DUST ACOUSTIC WAVES WITH NEUTRAL DAMPING: A PROBLEM CHAIN

A cloud of negatively charged particles in a process plasma carries compression waves. The particles supply the inertia, the electrons and ions supply the screening, and the neutral gas supplies the friction. The problems below derive the dispersion relation of these waves and apply it to carbon dust grown from acetylene.

Premises and conventions

• The unperturbed cloud is uniform and at rest. It contains electrons (density n_e), singly charged positive ions (n_i) and identical particles (n_d), each of fixed charge −Ze with Z > 0. Neutrality requires n_i = n_e + Z n_d.
• Electrons and ions follow Boltzmann distributions with temperatures T_e and T_i.
• The dust is a cold fluid: its pressure and the correlations between particles are left out. The forces on it are the electric force of the wave and friction with a neutral gas at rest.
• Perturbations are small and vary as exp[i(kx − ωt)]. For real k, a wave that decays in time therefore has Im ω < 0.
• Units are SI, e is the elementary charge, k_B is the Boltzmann constant and k is the wavenumber. ω and ω_pd are angular frequencies.

PROBLEM 1. How electrons and ions screen the dust

A wave changes the dust density by n₁ and creates a potential φ. Find φ in terms of n₁.

Solution

In the potential φ the electron density becomes n_e exp(eφ/k_BT_e) and the ion density becomes n_i exp(−eφ/k_BT_i). To first order in φ, the charge density of both species together changes by

ρ₁ = −e² [n_i/(k_BT_i) + n_e/(k_BT_e)] φ.

Define the Debye lengths by

1/λ_Di² = n_i e²/(ε₀k_BT_i),  1/λ_De² = n_e e²/(ε₀k_BT_e),
1/λ_D² = 1/λ_De² + 1/λ_Di².

Then ρ₁ = −ε₀φ/λ_D². The dust adds the charge density −Ze n₁, so Poisson's equation reads

ε₀ ∂²φ/∂x² = ε₀φ/λ_D² + Ze n₁.

For a plane wave ∂²φ/∂x² = −k²φ, and therefore

φ = −(Ze n₁/ε₀) λ_D²/(1 + k²λ_D²).

A compression of the negative dust (n₁ > 0) lowers the potential. This pushes the particles out of the compressed region and is the restoring force of the wave.

PROBLEM 2. Friction with the neutral gas

A sphere of radius a and mass density ρ moves at velocity u through a gas of molecular mass m, number density N and temperature T. The radius is much smaller than the mean free path, u is much smaller than the mean thermal speed v̄ = √(8k_BT/(πm)), and molecules reflect specularly. The sphere is much heavier than a molecule. Find the friction rate β defined by du/dt = −βu.

Solution

Step 1: a single beam. In the frame of the sphere, let molecules arrive with speed w at angle θ to the surface normal. Specular reflection reverses the normal velocity component, so each molecule transfers the momentum 2mw cos²θ along the beam. The sideways parts cancel by symmetry. The ring between θ and θ + dθ presents the area 2πa² sin θ cos θ dθ to the beam. The effective cross-section for momentum transfer is thus

σ = ∫ 2cos²θ · 2πa² sin θ cos θ dθ = πa²,  with θ from 0 to π/2.

Step 2: all beams. In the same frame the Maxwell distribution f₀ is shifted. To first order in u it is

f = f₀(w) [1 − m **w**·**u**/(k_BT)],

where **w** and **u** are vectors. A beam of velocity **w** exerts a force πa² m w **w** per unit number density. The isotropic part of f gives no net force. In the remaining part, the average of the squared direction cosine is 1/3, so

F = −πa² N m² ⟨w³⟩ u/(3k_BT).

For a Maxwell distribution ⟨w³⟩ = 4k_BT v̄/m. Hence

F = −(4π/3) a² N m v̄ u.

Step 3: the rate. Dividing by the particle mass m_d = (4π/3)a³ρ gives β = N m v̄/(ρa). With the ideal gas law p = N k_BT and the definition of v̄, this becomes

β = 8p/(πρa v̄).

The friction rate is proportional to pressure and inversely proportional to particle radius.

PROBLEM 3. The dispersion relation

Combine the screening of Problem 1 with the motion of the dust fluid.

Solution

Let v be the small fluid velocity of the dust. Conservation of particles gives

∂n₁/∂t + n_d ∂v/∂x = 0, hence ω n₁ = n_d k v.

The electric force on a particle of charge −Ze is +Ze ∂φ/∂x. The equation of motion is therefore

m_d(∂v/∂t + βv) = Ze ∂φ/∂x, hence (ω + iβ) v = −(Ze k/m_d) φ.

Insert φ from Problem 1:

(ω + iβ) v = [Z²e²k/(ε₀m_d)] n₁ λ_D²/(1 + k²λ_D²).

Now replace n₁ by n_d k v/ω and divide by v. With the dust plasma frequency

ω_pd² = Z²e²n_d/(ε₀m_d),

the result is

ω(ω + iβ) = ω_pd² k²λ_D²/(1 + k²λ_D²).

The charge enters squared, so positive dust of the same |Z|, n_d and λ_D has the same dispersion relation.

PROBLEM 4. The dust acoustic speed

Set β = 0. Find the phase speed of long waves, its form for hot electrons, and an upper bound for it.

Solution

Without friction,

ω/k = ω_pd λ_D/√(1 + k²λ_D²).

For kλ_D → 0 the phase speed tends to the dust acoustic speed

C_DA = ω_pd λ_D.

For kλ_D → ∞ the frequency tends to ω_pd. Writing out both factors of C_DA gives

C_DA² = Z² (n_d/n_i) (k_BT_i/m_d) / [1 + n_eT_i/(n_iT_e)].

Since n_e ≤ n_i, the second term in the bracket is at most T_i/T_e. For T_e ≫ T_i it drops out, and

C_DA ≈ Z √(n_d k_BT_i/(n_i m_d)).

In this limit the ions do the screening, and their temperature sets the speed.

Neutrality also requires Z n_d ≤ n_i, and the bracket is at least 1. Hence

C_DA² ≤ Z k_BT_i/m_d.

This bound needs neither the dust density nor the ion density.

PROBLEM 5. Free waves with friction

A disturbance of given real wavenumber k is released. How does it evolve, and which wavelengths oscillate?

Solution

Write ω₀² for the right-hand side of the dispersion relation:

ω₀² = ω_pd² k²λ_D²/(1 + k²λ_D²).

The relation is then the quadratic equation ω² + iβω − ω₀² = 0, with roots

ω = −iβ/2 ± √(ω₀² − β²/4).

Case A, ω₀ > β/2. The wave oscillates at ω_r = √(ω₀² − β²/4), and its amplitude falls as exp(−βt/2). The decay time 2/β is the same for all wavelengths in this case.

Case B, ω₀ < β/2. Both roots are imaginary. The disturbance decays without oscillating, at the two rates

γ± = β/2 ± √(β²/4 − ω₀²).

For k → 0 the slower rate tends to C_DA²k²/β. A decay rate proportional to k² is that of diffusion, here with the diffusion coefficient C_DA²/β.

The boundary between the cases is ω₀ = β/2. Solving for k gives

k_c = β/[λ_D √(4ω_pd² − β²)], provided β < 2ω_pd.

Free waves oscillate for k > k_c, that is, for wavelengths below 2π/k_c. If β ≥ 2ω_pd, no wavelength oscillates, because ω₀ stays below ω_pd at every finite k.

The speed C_DA therefore describes a free wave under two conditions together: kλ_D ≪ 1 and ω₀ ≫ β/2. At fixed β > 0, letting k go to zero violates the second condition.

PROBLEM 6. Driven waves

A modulated voltage at one edge of the cloud drives a wave at a real angular frequency ω > 0. Find the complex wavenumber k = k_r + i k_i.

Solution

Define W = ω(ω + iβ)/ω_pd². The dispersion relation becomes W(1 + k²λ_D²) = k²λ_D², so

k²λ_D² = W/(1 − W).

The imaginary part of the right-hand side is Im W/|1 − W|², which is positive for β > 0. The root with k_r > 0 therefore has k_i > 0. The wave decays in the direction in which its phase travels, with the amplitude decay length 1/k_i. Since k_r does not vanish at any ω > 0, the driven wave has no counterpart to the cutoff k_c.

For |W| ≪ 1 the relation reduces to k² = ω(ω + iβ)/C_DA². Separating real and imaginary parts gives

k_r = (ω/C_DA) S,  k_i = β/(2C_DA S),
S = √{[1 + √(1 + β²/ω²)]/2}.

For β ≪ ω the factor S tends to 1, and the decay length tends to 2C_DA/β.

PROBLEM 7. Carbon dust of 150 nm diameter in an acetylene-grown cloud

Carbon particles have grown from acetylene in a deposition chamber. The gas is acetylene (molecular mass 26.04 amu) at 10 Pa and 300 K. The model cloud has these assumed parameters:

• particle mass density ρ = 1.5 g/cm³
• charge number Z = 120
• dust density n_d = 10⁷ cm⁻³
• ion density n_i = 1.3 × 10⁹ cm⁻³
• ion temperature T_i = 300 K
• electron temperature k_BT_e = 3 eV

(a) Find C_DA and β.
(b) Describe free disturbances with wavelengths of 2 mm and 20 mm.
(c) Find the pressure above which the shorter one ceases to oscillate.
(d) Find the wavelength and decay length of a wave driven at 200 Hz.

Solution

(a) The radius is half the diameter, a = 75.0 nm, and the particle mass is m_d = 2.65 × 10⁻¹⁸ kg. Neutrality leaves an electron density of 1.00 × 10⁸ cm⁻³. The formulas of Problems 1 to 4 give

λ_D = 33.1 µm
ω_pd = 1.25 × 10⁴ s⁻¹
C_DA = 0.416 m/s

The hot-electron formula gives 0.416 m/s. It exceeds the full expression by the fraction 3.3 × 10⁻⁴.

The mean thermal speed of the gas is v̄ = 494 m/s, and Problem 2 gives β = 458 s⁻¹. This is below 2ω_pd, so a cutoff exists. It lies at a wavelength of 2π/k_c = 11.4 mm.

(b) The disturbance of 2 mm lies below the cutoff wavelength. It has kλ_D = 0.104 and ω₀ = 1300 s⁻¹. It oscillates at

ω_r/(2π) = 204 Hz,

compared with 207 Hz without friction. Its amplitude falls by the factor 1/e (with e here the base of natural logarithms) in 2/β = 4.36 ms. This is 0.888 of an oscillation period, so the wave fades within its first cycle.

The disturbance of 20 mm lies above the cutoff wavelength. It has ω₀ = 131 s⁻¹, which is less than β/2, and decays without oscillating. The two decay times are 1/γ₋ = 24.5 ms and 1/γ₊ = 2.40 ms.

(c) Hold the particle, plasma and temperature parameters fixed and vary the pressure. The oscillation ends when β = 2ω₀. With β from Problem 2, this happens at

p_c = πρa v̄ ω₀/4 = 56.7 Pa.

Above p_c, a free disturbance of this wavelength relaxes without oscillation.

(d) At 200 Hz the full formula of Problem 6 gives a wavelength 2π/k_r = 2.04 mm and a decay length 1/k_i = 1.82 mm. The driven wave thus loses the factor 1/e in amplitude over a distance shorter than one wavelength.

The wavelength 2π/k_r and the decay length 1/k_i are plotted against the driving frequency, for the same model cloud at a gas pressure of 10 Pa. The wavelength falls steeply with frequency, while the decay length changes much less. The curves cross a little above 200 Hz, and beyond the crossing the wave travels more than one wavelength before its amplitude has fallen by 1/e.

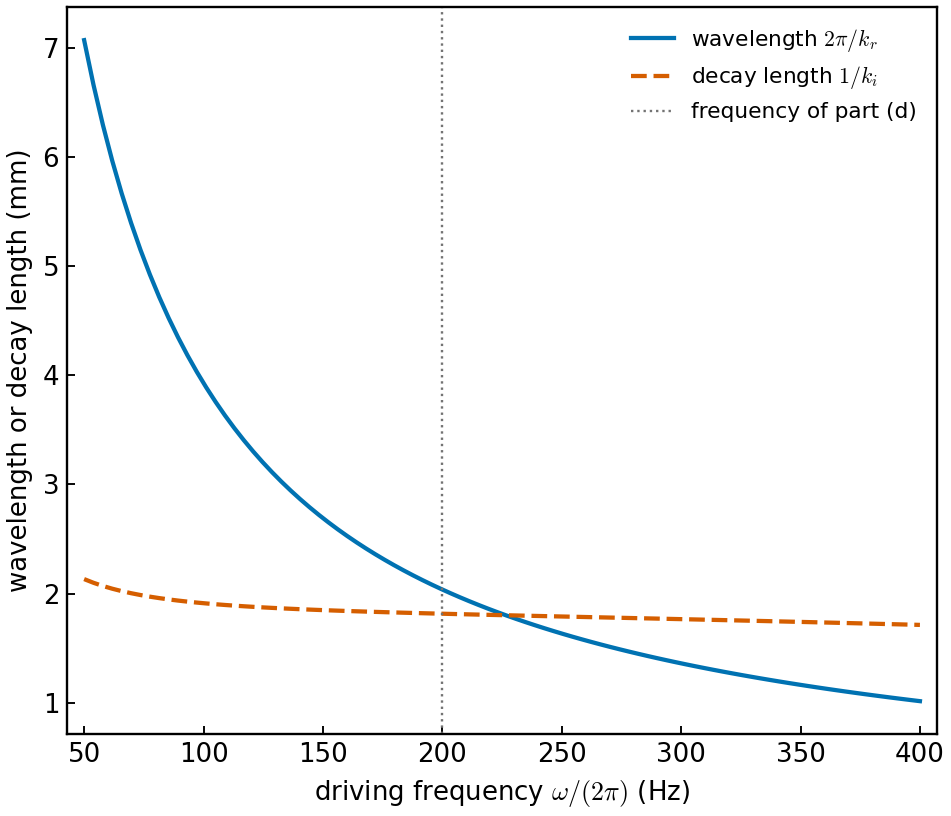

These numbers belong to the model cloud, since they rest on its assumed parameters.

PROBLEM 8. Reading the particle charge from a wave

In the same chamber, a made-up camera reading shows a free wave of 2 mm wavelength oscillating at 180 Hz. Keep all parameters of Problem 7 except Z and n_e. Find Z.

Solution

The frequency seen by the camera is the damped one. Friction must be removed first:

ω₀ = √(ω_r² + β²/4) = 1150 s⁻¹.

For T_e ≫ T_i, replace λ_D by λ_Di, which does not depend on Z. Problems 4 and 5 then give

ω₀ = k Z √(n_d k_BT_i/(n_i m_d)) / √(1 + k²λ_Di²),

and solving for the charge number,

Z = (ω₀/k) √(1 + k²λ_Di²) √(n_i m_d/(n_d k_BT_i)) = 107.

The product Z n_d is 1.07 × 10⁹ cm⁻³. It is smaller than n_i, so neutrality can be met with a positive electron density.

As a check, insert this Z into the full dispersion relation, with the electron density recomputed from neutrality and the electrons included in λ_D. The predicted frequency is 179.9 Hz, against the reading of 180 Hz.

Using ω_r in place of ω₀ would have given Z = 104. Leaving out the friction term makes the inferred charge too small, because friction lowers the frequency of a free wave.